# Second-order splitting of the F = 3/2 and F = 9/2 levels in methyl iodide

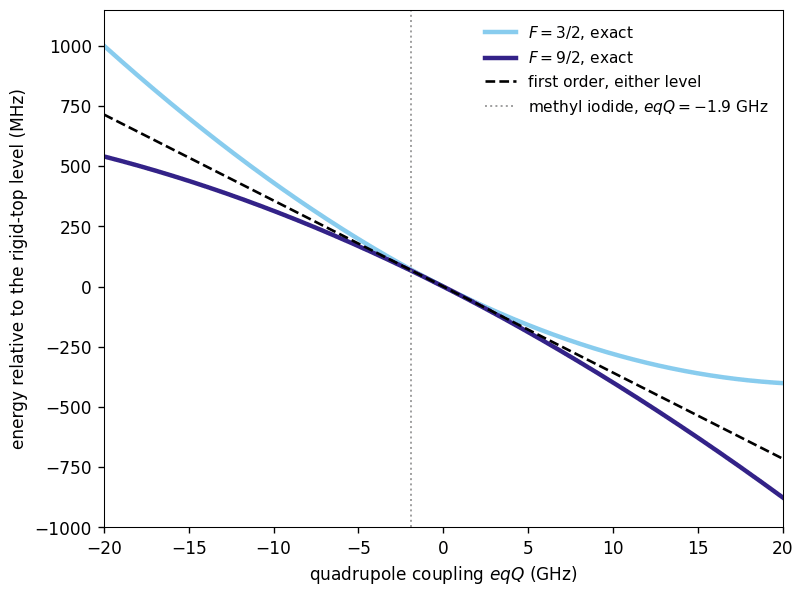

**Figure 1.** Quadrupole energies of two hyperfine levels of the rotational state $J=2$, $K=1$ in a rigid symmetric top with a nucleus of spin $I=5/2$ on its axis. $J$ is the rotational angular momentum, $K$ its projection on the top axis, and $F$ the total angular momentum including $I$. The coupling $eqQ$ is varied at a fixed rotational constant $B=7500$ MHz. Solid curves: diagonalization over all $J$ allowed for the given $F$ and $K$. Dashed line: first-order energy, identical for the two levels. Dotted line: rounded coupling of CH₃¹²⁷I. Energies are measured from the $J=2$, $K=1$ level without quadrupole coupling.

The levels $F=3/2$ and $F=9/2$ share one dashed line in Fig. 1 because their first-order energies coincide exactly. At fixed $J$ and $K$, the first-order energy depends on $F$ only through $C(C+1)$, with $C=F(F+1)-I(I+1)-J(J+1)$. Here $C=-11$ for $F=3/2$ and $C=10$ for $F=9/2$, and both give $C(C+1)=110$. Any separation of the solid curves therefore comes from mixing between different $J$, and its leading term is proportional to $(eqQ)^2/B$. Accordingly, the light-blue curve lies above the dark-blue one on both sides of zero, although each level's energy changes sign there.

At the dotted line the separation is smaller than the width of the drawn curves, but it can be recovered from the edges of the plot. For either level, the half-sum

$$
S=\tfrac12\left[E(+20\ \text{GHz})+E(-20\ \text{GHz})\right]
$$

removes the first- and third-order energies, leaving the second-order shift with a small fourth-order remainder. Multiplication by $(1.9/20)^2=0.0090$ carries it to methyl iodide. The dark-blue curve ends near $+540$ MHz on the left and $-875$ MHz on the right, so that $S\approx-168$ MHz and the shift at the dotted line is about $-1.5$ MHz. The same two readings on the light-blue curve give the shift of $F=3/2$, and subtracting the dark-blue value from it gives the splitting. An error of 10 MHz in one edge reading changes the result by only 0.05 MHz. With the computed edge energies in place of readings, the procedure gives a splitting about 1% below that from diagonalization at the dotted line itself. For another rigid top of this symmetry, with an axial $I=5/2$ nucleus and weak coupling, the factor becomes $(eqQ/20\ \text{GHz})^2(7500\ \text{MHz}/B)$.

The opposite curvatures reflect the rotational levels available to each $F$. For $F=9/2$, the allowed values are $J=2$ to $7$, so $J=2$ is the lowest level and every partner pushes it down. This fixes the curvature beyond second order as well: the lowest eigenvalue of a Hamiltonian linear in $eqQ$ is a concave function of $eqQ$. The dark-blue curve can therefore never rise above the dashed line, its tangent at zero, however strong the coupling. For $F=3/2$, the allowed values are $J=1$ to $4$. The $J=1$ level lies below and pushes upward, while $J=3$ and $J=4$ push downward. In second order, $J=1$ alone contributes $+3.79$ MHz at the methyl iodide coupling. The amount by which this exceeds the shift obtained from the light-blue curve estimates the downward push of the two higher levels, a quantity that the plotted energy contains only as part of a sum.

The splitting has no direct counterpart as a doublet from one lower hyperfine level. In an electric-dipole transition $F$ changes by at most one, so no single lower level reaches both $F=3/2$ and $F=9/2$; the separation must be obtained by combining line frequencies with lower-level intervals. The two-figure value of $eqQ$ leaves an uncertainty of about 5% in the splitting, larger than the error of the quadratic scaling. The calculation also omits centrifugal distortion, spin–rotation coupling and the hydrogen nuclear spins. Of these, the iodine spin–rotation term matters particularly here: it is proportional to $C$ rather than to $C(C+1)$, and so separates the two levels already in first order. A measured splitting must be corrected for it before the remainder is assigned to quadrupole mixing between rotational levels.